# Speckle false alarms in actinic blank inspection: which samples count

## 1. Premises and symbols

**Task.** A dark-field tool inspects a mask blank at wavelength $\lambda$ = 13.5 nm. The review area is a square of side $L$ = 1 mm. The camera pixel pitch, referred to the blank, is $p$ = 100 nm. Find the threshold $I_t$ that gives $F$ = 1 expected false alarm per area, and the defect signal that this threshold lets through with detection probability $P_D$ = 0.9.

**Optics.**

- Illumination is a coherent, polarized plane wave.
- The pupil is a square in direction cosines with half-width $a$ = 0.0135 (assumed). It excludes the specular beam.
- Roughness fills the pupil with uncorrelated scattered amplitudes of uniform mean power.
- The image field $u$ of the roughness is a stationary circular complex Gaussian field: fully developed speckle with mean intensity $I_b=\langle|u|^2\rangle$.
- A pixel value is the intensity at the pixel centre. Detector noise and photon noise are set to zero.

**Decision rule.** The tool takes the square grid, aligned with the pupil sides, of smallest pitch $d$ at which the field samples are mutually independent. Its points are called nodes. Each node gets one decision: alarm if $I>I_t$. Pixels between nodes are recorded but raise no alarm.

**Scaled quantities.** $i=I/I_b$, $\tau=I_t/I_b$, $s=S/I_b$. Here $S$ is the intensity that the defect alone would give at the node where it is tested. Also $\operatorname{sinc}z=\sin(\pi z)/(\pi z)$.

### Tail of one sample

For a circular Gaussian field the intensity density is $e^{-i}$, so

$$P(I>I_t)=\int_\tau^\infty e^{-i}\,di=e^{-\tau}.$$

### Detection at a given threshold

The defect field adds to the speckle field, not to its intensity. Choose the phase of the defect field as zero. In units of $\sqrt{I_b}$ the total field $w$ has density

$$\frac1\pi\,e^{-|w-\sqrt s|^2}.$$

Put $w=\sqrt i\,e^{i_0\theta}$ with $i_0$ the imaginary unit. The area element is $\tfrac12\,di\,d\theta$. The angular integral gives

$$f(i;s)=\frac1{2\pi}\int_0^{2\pi}e^{-(i+s-2\sqrt{is}\cos\theta)}\,d\theta=e^{-(i+s)}I_0\!\left(2\sqrt{is}\right),$$

where $I_0$ is the modified Bessel function of order zero. The miss probability is

$$P_{\rm miss}(s,\tau)=\int_0^\tau f(i;s)\,di .$$

This is the mass of a round Gaussian inside a disc of radius $\sqrt\tau$ whose centre lies a distance $\sqrt s$ from the Gaussian's centre. It falls as $s$ grows. The smallest signal that meets the requirement therefore solves

$$P_{\rm miss}(s_{\min},\tau)=1-P_D .$$

Sections 2 and 5 share this relation. They differ in $\tau$.

## 2. Attempt (WRONG)

**This derivation contains an error, and its answer is wrong.**

**W1.** One sample exceeds the threshold with probability $e^{-\tau}$.

**W2.** The frame holds

$$M=\left(\frac Lp\right)^2$$

camera pixels, that is 1 × 10⁸.

**W3.** Each camera pixel is an independent sample of the speckle, so the number of independent samples, and hence of decisions, is $M$.

**W4.** The expected number of false alarms is $Me^{-\tau}$. Setting it equal to $F$ gives

$$\tau_{\rm w}=\ln\frac MF .$$

**W5.** Numerically, $\tau_{\rm w}$ = 18.4. The detection relation then asks for $s_{\min}$ = 26.5.

**Wrong answer:** threshold 18.4 $I_b$, smallest defect signal 26.5 $I_b$ at $P_D$ = 0.9.

## 3. Symptom

Change the camera magnification and leave blank, illumination and pupil alone. The field at the nodes stays the same, and so do the nodes. The false-alarm statistics of the tool cannot change at fixed threshold.

The attempt says otherwise. Its threshold contains $p$:

$$\tau_{\rm w}=2\ln\frac Lp-\ln F .$$

Each halving of $p$ raises it by $2\ln2$. As $p\to0$ it grows without bound.

| Pixel pitch (nm) | Threshold of the attempt, $I_t/I_b$ |
|---|---|
| 100 | 18.4 |
| 50 | 19.8 |
| 25 | 21.2 |

A finer camera adds no scattered light and no new independent speckle, yet the attempt demands a brighter defect. A quantity that belongs to the recording has entered a result that belongs to the optics.

## 4. The faulty line

The faulty line is **W3**. W1 holds for each pixel, and W2 counts pixels correctly. W3 treats pixel count as sample count. The field correlation shows why this fails.

Write the image field as a sum over pupil directions $\mathbf v$:

$$u(\mathbf r)=\int_{\rm pupil}A(\mathbf v)\,e^{2\pi i_0\mathbf v\cdot\mathbf r/\lambda}\,d^2v .$$

The amplitudes $A$ are uncorrelated with uniform mean power. The normalized correlation over a displacement $(\Delta x,\Delta y)$ is then the Fourier transform of the pupil:

$$|\mu(\Delta x,\Delta y)|=\left|\operatorname{sinc}\frac{2a\,\Delta x}{\lambda}\;\operatorname{sinc}\frac{2a\,\Delta y}{\lambda}\right| .$$

The position of the pupil centre enters through a phase factor of modulus one and drops out.

For adjacent pixels in a row, $|\mu|$ = 0.935. Independence would require zero.

The effect on intensities follows from splitting the neighbour's field into a part fixed by the first pixel and an independent rest:

$$u_2=\mu u_1+\sqrt{1-|\mu|^2}\;g,\qquad \langle|g|^2\rangle=I_b .$$

Here $\mu$ carries its phase, and $g$ is circular Gaussian and independent of $u_1$. Averaging over $g$ at fixed $u_1$ gives

$$\langle I_2\mid I_1\rangle=|\mu|^2I_1+\left(1-|\mu|^2\right)I_b .$$

Multiply by $I_1$ and average with $\langle I_1^2\rangle=2I_b^2$:

$$\frac{\langle I_1I_2\rangle}{I_b^2}=1+|\mu|^2 .$$

Since the variance of each intensity is $I_b^2$, the correlation coefficient of the two intensities is $|\mu|^2$ = 0.875.

Take a pixel that sits exactly at the attempt's threshold. W3 predicts a mean of $I_b$ next to it. The correlated field gives 16.2 $I_b$. The neighbour largely repeats the first pixel's information.

## 5. Mended derivation

### Step 1: find the node pitch

Independence on a square grid of pitch $D$ requires $\mu=0$ between all pairs of distinct nodes. For neighbours along a row this means

$$\operatorname{sinc}\frac{2aD}{\lambda}=0 ,$$

so $2aD/\lambda$ is a positive integer. The smallest choice is

$$d=\frac{\lambda}{2a}.$$

At this pitch any two distinct nodes differ by a nonzero integer multiple of $d$ in at least one coordinate. The corresponding sinc factor vanishes, so all pairs are uncorrelated. Jointly circular Gaussian variables that are pairwise uncorrelated are mutually independent. The node intensities are therefore independent too.

In the setting, $d$ = 500 nm. The oversampling factor per axis is

$$q=\frac dp ,$$

which equals 5. It is a whole number, so each node can be placed on a pixel centre.

Step 1 places the nodes at the zeros of the field correlation, plotted here as $|\mu|$ against the displacement $\Delta x$ from a node, with $\Delta y=0$, $\lambda$ = 13.5 nm and $a$ = 0.0135. The pixels between nodes are still correlated with the node at the origin, while $|\mu|$ vanishes at $d$ = 500 nm and again at $2d$.

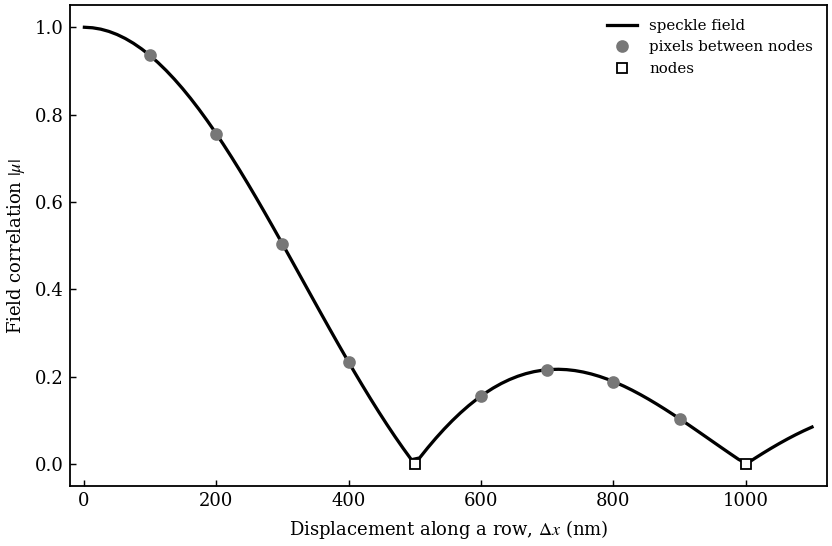

### Step 2: count the nodes

$$N=\left(\frac Ld\right)^2=\left(\frac{2aL}{\lambda}\right)^2=\frac M{q^2}.$$

The second form contains area, pupil and wavelength. The pixel pitch has gone, which removes the symptom. The value is $N$ = 4 × 10⁶.

### Step 3: set the threshold

There are $N$ decisions, each with false-alarm probability $e^{-\tau}$. The expected number of false alarms is $Ne^{-\tau}$. Setting it equal to $F$, with $0<F<N$, gives

$$\boxed{I_t=I_b\ln\frac NF,\qquad N=\left(\frac{2aL}{\lambda}\right)^2}$$

In the setting, $I_t$ = 15.2 $I_b$.

### Step 4: use the independence

The mean in Step 3 needs the number of decisions. Independence adds the distribution: the number of false alarms is binomial with $N$ trials and probability $F/N$. The chance of a roughness-only area without an alarm is

$$P_0=\left(1-\frac FN\right)^N ,$$

which tends to $e^{-F}$ as $N\to\infty$ at fixed $F$. Here $P_0$ = 0.368.

### Step 5: find the smallest defect signal

The threshold is a level for the total intensity. It is not yet the smallest defect signal, because speckle can add to the defect field or oppose it. A defect with $S=I_t$ is detected with probability 0.536.

For $P_D$ = 0.9 the relation of Section 1 gives

$$P_{\rm miss}\!\left(s_{\min},\ln\frac NF\right)=1-P_D ,$$

with solution $S_{\min}$ = 22.5 $I_b$.

**Corrected answer:** threshold 15.2 $I_b$, smallest defect signal 22.5 $I_b$ at $P_D$ = 0.9. Both values belong to the model with the assumed pupil.

## 6. Size of the error

The two thresholds differ by

$$\tau_{\rm w}-\tau=\ln\frac MN=2\ln q ,$$

which is 3.22 in the setting. The difference does not depend on $F$ or $L$.

| Quantity | Attempt (wrong) | Mended |
|---|---|---|
| Samples counted | 1 × 10⁸ | 4 × 10⁶ |
| Threshold $I_t/I_b$ | 18.4 | 15.2 |
| False alarms expected from the tool, per area | 0.0400 | 1 |
| $S_{\min}/I_b$ at the required $P_D$ | 26.5 | 22.5 |

**Threshold.** The attempt sets it too high by 21.2 %.

**False alarms.** With the attempt's threshold the tool expects

$$Ne^{-\tau_{\rm w}}=\frac F{q^2}$$

alarms per area. Over 100 roughness-only areas that makes 4 instead of the permitted 100.

**Missed defects.** The unused alarm allowance is paid for in sensitivity. Take a defect at the mended $S_{\min}$. The correct threshold misses it with probability 0.1. The attempt's threshold misses it with probability 0.235.

**Defect height.** Consider bumps of one lateral shape and variable height $h$, to first order in $h$. The scattered field is proportional to $h$, so $S\propto h^2$. The smallest height that meets the requirement is overstated by the factor

$$\frac{h_{\rm w}}{h}=\sqrt{\frac{s_{\min,\rm w}}{s_{\min}}} ,$$

which is 1.08. The logarithm and the square root turn a count that is wrong by a factor of 25 into a height error of 8.38 %.

## 7. Keep the decision rules apart

The value of $N$ belongs to the rule of one decision per node. Two other rules give other counts.

**Every hot pixel is an alarm.** The mean number of hot pixels is $Me^{-\tau}$ for any correlation, because expectations add without independence. For this rule $\ln(M/F)$ is the right threshold. Correlation changes the spread of the count, not its mean.

**Every cell with a hot pixel is an alarm.** Divide the frame into $N$ cells of $q\times q$ pixels. A cell is flagged if at least one of its pixels exceeds the threshold. The flag probability is at least that of one chosen pixel and at most the sum over all pixels in the cell:

$$e^{-\tau}\le P_{\rm cell}\le q^2e^{-\tau}.$$

The threshold for $F$ expected flagged cells therefore obeys

$$\ln\frac NF\le\tau_{\rm cell}\le\ln\frac MF .$$

In the setting the bounds are 15.2 and 18.4. Merging hot pixels into cells after a search over all pixels does not by itself justify the lower bound as threshold.

## 8. Two short problems

**Problem 1.** Halve the pupil half-width $a$ and keep $p$, $L$, $F$ and the decision rule. Find the new threshold in units of the new mean intensity, and the new error of the slip.

*Solution.* The node pitch doubles and $N$ falls by a factor of 4. The threshold becomes

$$\tau'=\ln\frac N{4F}=\tau-2\ln2 ,$$

which is 13.8. The oversampling factor becomes $2q$, so the slip now adds $2\ln(2q)$ = 4.61. The attempt's threshold stays at 18.4: it does not respond to the change in optics.

**Problem 2.** A point scatterer is imaged through an unaberrated, uniformly transmitting pupil. Its image peak lies midway between four nodes. Which peak intensity gives the required $S_{\min}$ at each of these nodes?

*Solution.* The image field has the profile $\operatorname{sinc}(x/d)\operatorname{sinc}(y/d)$ in modulus. Each node is displaced by $d/2$ along both axes. The intensity there is

$$\operatorname{sinc}^4\!\left(\tfrac12\right)=\left(\frac2\pi\right)^4$$

times the peak value. The peak must reach

$$S_{\rm peak}=\left(\frac\pi2\right)^4S_{\min} ,$$

which is 137 $I_b$. This gives $P_D$ at each single node. The same position factor multiplies the attempt's signal, so the relative error of the slip is unchanged.